# How does a Jahn–Teller trough with spin-orbit coupling respond to a change of conditions?

## The question

I take a model defect in a two-dimensional semiconductor channel. Its site has $D_{3h}$ symmetry, with $z$ normal to the sheet. One electron occupies an orbital doublet $E'$, coupled to an in-plane $e'$ vibration $Q=(Q_x,Q_y)$ of amplitude $\rho$.

I follow three properties of the adiabatic surfaces: the distortion $\rho_0$ at the minimum, the depth $D$ of that minimum below the symmetric point, and the vertical gap $\Delta$ at the minimum. I change in turn the spin-orbit constant, the stiffness, the gate field, the set of modes and the order of the axis.

My premises are an isolated doublet, no magnetic field, nuclear coordinates treated as parameters, and an elastic energy $\tfrac12K\rho^2$. Couplings are kept through first order in the displacements unless I say otherwise.

## The surfaces

Let $\tau_j$ be Pauli matrices on the real orbitals $|x\rangle,|y\rangle$, and $\sigma_j$ those on spin. Time reversal is $i\sigma_y$ times complex conjugation. It reverses every $\sigma_j$, and among $1,\tau_x,\tau_y,\tau_z$ it reverses the imaginary $\tau_y$ alone. A spin-dependent term that is even under time reversal must therefore have the form $\tau_y\,\mathbf h(Q)\cdot\boldsymbol\sigma$, with $\mathbf h$ real.

In $D_{3h}$, $\tau_y$ and $\sigma_z$ transform as $A_2'$ and $(\sigma_x,\sigma_y)$ as $E''$. Hence $h_z$ is totally symmetric, and to first order it is a constant $\lambda$, which I take positive. The pair $(h_x,h_y)$ must transform as $E''$. An $e'$ mode is even under the horizontal mirror and cannot supply it.

A gate field $F$ along $z$ transforms as $A_2''$ and lowers the symmetry to $C_{3v}$. The product $FQ$ transforms as $E''$, so a linear term is now allowed. The threefold rotation permits $Q_x\sigma_x+Q_y\sigma_y$ and $Q_x\sigma_y-Q_y\sigma_x$. The first is odd under the vertical mirror $y\to-y$, as $\tau_y$ is, and the second is even, so I keep the first. With the linear Jahn–Teller constant $k$,

$$H=\tfrac12K\rho^2+k(Q_x\tau_z-Q_y\tau_x)+\tau_y\left[g(Q_x\sigma_x+Q_y\sigma_y)+\lambda\sigma_z\right],\qquad g=\gamma F .$$

As a further premise, I hold $k$, $K$, $\lambda$ and $\gamma$ independent of $F$.

The five matrices $\tau_z,\tau_x,\tau_y\sigma_x,\tau_y\sigma_y,\tau_y\sigma_z$ are traceless, anticommute in pairs and square to one. All cross terms in the square of the coupling cancel, leaving two Kramers doublets:

$$U_\pm=\tfrac12K\rho^2\pm\sqrt{k^2\rho^2+\lambda^2+g^2\rho^2}. \tag{1}$$

I define $\kappa^2=k^2+g^2$, $W=\kappa^2/K$ and $r=\lambda/W$. The condition $dU_-/d\rho=0$ at $\rho\ne0$ requires the square root in (1) to equal $W$, which is possible for $r<1$. The curvature at the centre, $K-\kappa^2/\lambda$, is then negative, and the minimum is a circular trough with

$$\rho_0^2=\frac{W^2-\lambda^2}{\kappa^2},\qquad D=U_-(0)-U_-(\rho_0)=\frac{(W-\lambda)^2}{2W},\qquad \Delta=2W. \tag{2}$$

For the reference state I set $F=0$ and assume $k$ = 1 eV/Å, $K$ = 5 eV/Ų and $\lambda$ = 100 meV. All numbers below belong to this model. They give $r$ = 0.500, $\rho_0$ = 0.173 Å, $D$ = 25 meV and $\Delta$ = 400 meV.

## Predictions by reasoning

**1. Raise $\lambda$.** At the trough the square root is pinned to $W$, which does not contain $\lambda$, so the gap stays fixed. In $W^2=\kappa^2\rho_0^2+\lambda^2$ the second term takes a larger share, so $\rho_0$ shrinks. The centre falls at the rate $\partial U_-/\partial\lambda=-1$ and the trough at the slower rate $-r$, so $D$ decreases.

**2. Raise $K$.** Now $W$ falls, and with it the gap and the distortion. The centre is unaffected while the trough rises at the rate $\rho_0^2/2$, so $D$ decreases too.

**3. Apply the gate field.** The new term anticommutes with the other couplings and adds in quadrature. I expect no response linear in $F$. Either polarity acts as a stronger Jahn–Teller constant, so all three quantities increase, on the relative scale $g^2/k^2$.

**4. Add an $e''$ mode at zero field.** This mode supplies $(h_x,h_y)$ directly, but it has its own elastic cost. I expect it to compete with the $e'$ mode. A weakly coupled one should leave the trough in place and be softened itself, because its coupling pushes the lower surface down.

**5. Make the axis of infinite order.** The pair $(\tau_z,\tau_x)$ carries two units of angular momentum about $z$, and $Q$ carries one. A threefold axis conserves angular momentum modulo three, which is what permits $k$. In a linear centre with a $^2\Pi$ state that term is forbidden, so I expect the trough to disappear if the remaining couplings are weak.

## Calculation for the first three changes

Logarithmic differentiation of (2), for $r<1$, gives

$$\delta\ln\rho_0=\frac{\tfrac12(1+r^2)\,\delta\ln\kappa^2-\delta\ln K-r^2\,\delta\ln\lambda}{1-r^2},$$

$$\delta\ln D=\frac{(1+r)\,(\delta\ln\kappa^2-\delta\ln K)-2r\,\delta\ln\lambda}{1-r},$$

$$\delta\ln\Delta=\delta\ln\kappa^2-\delta\ln K .$$

Every sign agrees with the reasoning. For the sizes I raise $\lambda$ or $K$ by 10%, or apply $F$ = 1 V/nm with an assumed $\gamma$ = 0.1 eV/Å per V/nm. The field changes $\kappa^2$ by the fraction $g^2/k^2$ = 0.0100.

The table lists percentage changes from (2). The first-order estimates, with each logarithmic increment replaced by the fractional change, stand in parentheses.

| Change | $\rho_0$ | $D$ | $\Delta$ |
|---|---|---|---|
| 1. Larger $\lambda$ | −3.56 (−3.33) | −19 (−20) | 0 (0) |
| 2. Larger $K$ | −12.3 (−13.3) | −26.4 (−30) | −9.09 (−10) |
| 3. Gate field | 0.828 (0.833) | 3.01 (3) | 1 (1) |

The depth has the largest relative response in each row. The gap distinguishes change 1 from change 2, since both shrink the distortion but the first leaves $\Delta$ untouched.

The tabulated changes in $\rho_0$ and $D$ are shifts of the minimum of the lower surface (1), which I plot relative to its central value for the reference state ($k$ = 1 eV/Å, $K$ = 5 eV/Ų, $\lambda$ = 100 meV, $F=0$) and for each change alone. Raising $\lambda$ or $K$ by 10% moves the trough inward and reduces its depth from 25.0 meV to 20.25 meV or 18.4 meV, respectively. The field of 1 V/nm moves it slightly outward and deepens it by only 0.75 meV.

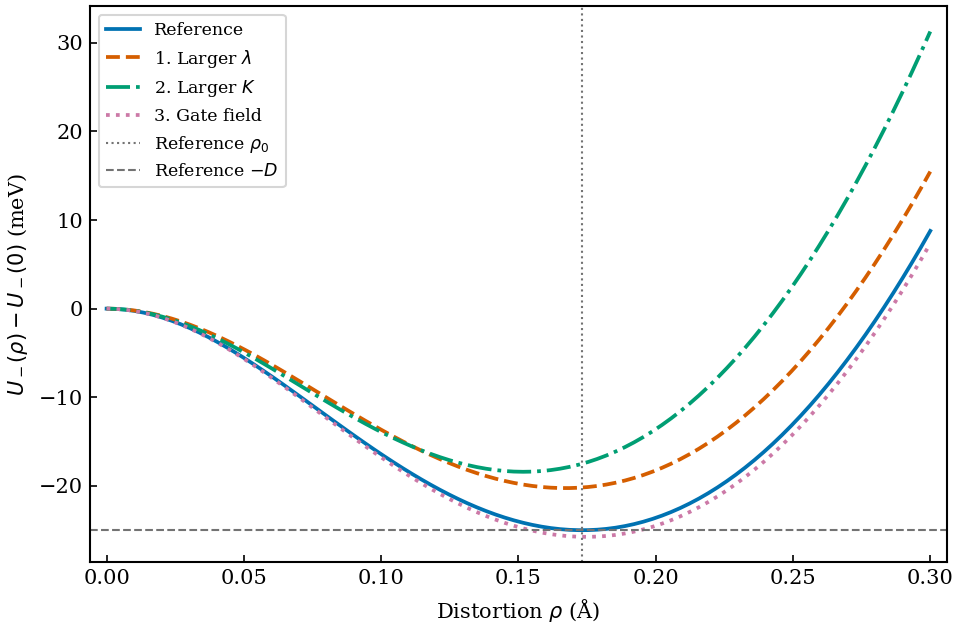

The field adds $2\gamma^2F^2/K$ = 4 meV to the gap. Reversing the field leaves this shift unchanged, and doubling it quadruples the shift.

Continued far enough, changes 1 and 2 close the trough at $r=1$. At zero field this happens at $\lambda$ = 200 meV or at $K$ = 10 eV/Ų. The gate field raises the critical $\lambda$ by $g^2/K$ = 2 meV.

## Calculation for the fourth change

A free planar MX₃ unit has no $e''$ vibration, because its single $e''$ pair of displacements consists of the two tilting rotations. For the defect I assume that the surrounding lattice provides one, with amplitude $q$, stiffness $K_2$ and $(h_x,h_y)=\eta\,(q_x,q_y)$. It has no linear spin-free coupling, since $E'\otimes E'$ does not contain $E''$. The same anticommutation gives

$$U_-=\tfrac12K\rho^2+\tfrac12K_2q^2-\sqrt{k^2\rho^2+\lambda^2+\eta^2q^2}.$$

With the elastic energies $a=K\rho^2/2$ and $b=K_2q^2/2$, and with $W_2=\eta^2/K_2$, this reads

$$U_-=a+b-\sqrt{\lambda^2+2Wa+2W_2b}.$$

At fixed $a+b$, the energy is lowest when the whole displacement goes into the mode with the larger of $W$ and $W_2$. For $W_2<W$ the minimum therefore stays at $q=0$, and $\rho_0$, $D$ and $\Delta$ do not change. The response lies in the curvature at the trough:

$$\frac{\partial^2U_-}{\partial q^2}=K_2-\frac{\eta^2}{W}=K_2\left(1-\frac{W_2}{W}\right).$$

Assuming $\eta$ = 0.2 eV/Å and $K_2$ = 2 eV/Ų, I find $W_2$ = 20 meV, below $W$. The new mode softens by 10%.

## Calculation for the fifth change

I keep the field of change 3 along the axis and leave $\mathbf h$ as it is, since that term is invariant under every rotation about $z$. The spin-free coupling first appears at second order, as the Renner term $c\,[(Q_x^2-Q_y^2)\tau_z+2Q_xQ_y\tau_x]$, which I retain. Thus $c\rho^2$ replaces $k\rho$ in (1):

$$U_\pm=\tfrac12K\rho^2\pm\sqrt{c^2\rho^4+\lambda^2+g^2\rho^2}.$$

The lower surface lies above its central value $-\lambda$ wherever

$$\left(\lambda+\tfrac12K\rho^2\right)^2-\left(c^2\rho^4+\lambda^2+g^2\rho^2\right)=(K\lambda-g^2)\rho^2+\left(\tfrac14K^2-c^2\right)\rho^4$$

is positive. For $g^2<K\lambda$ and $2|c|<K$ this holds at every $\rho>0$. My parameters, with an assumed $c$ = 1 eV/Ų, meet both conditions. Hence $\rho_0$ and $D$ drop to zero, and the gap falls from 404 meV to $2\lambda$ = 200 meV.

The curvature at the centre changes from $K-\kappa^2/\lambda$ = −5.10 eV/Ų to $K-g^2/\lambda$ = 4.90 eV/Ų. It does not contain $c$, so the remaining softening of 2% relative to $K$ comes from the linear spin-orbit term.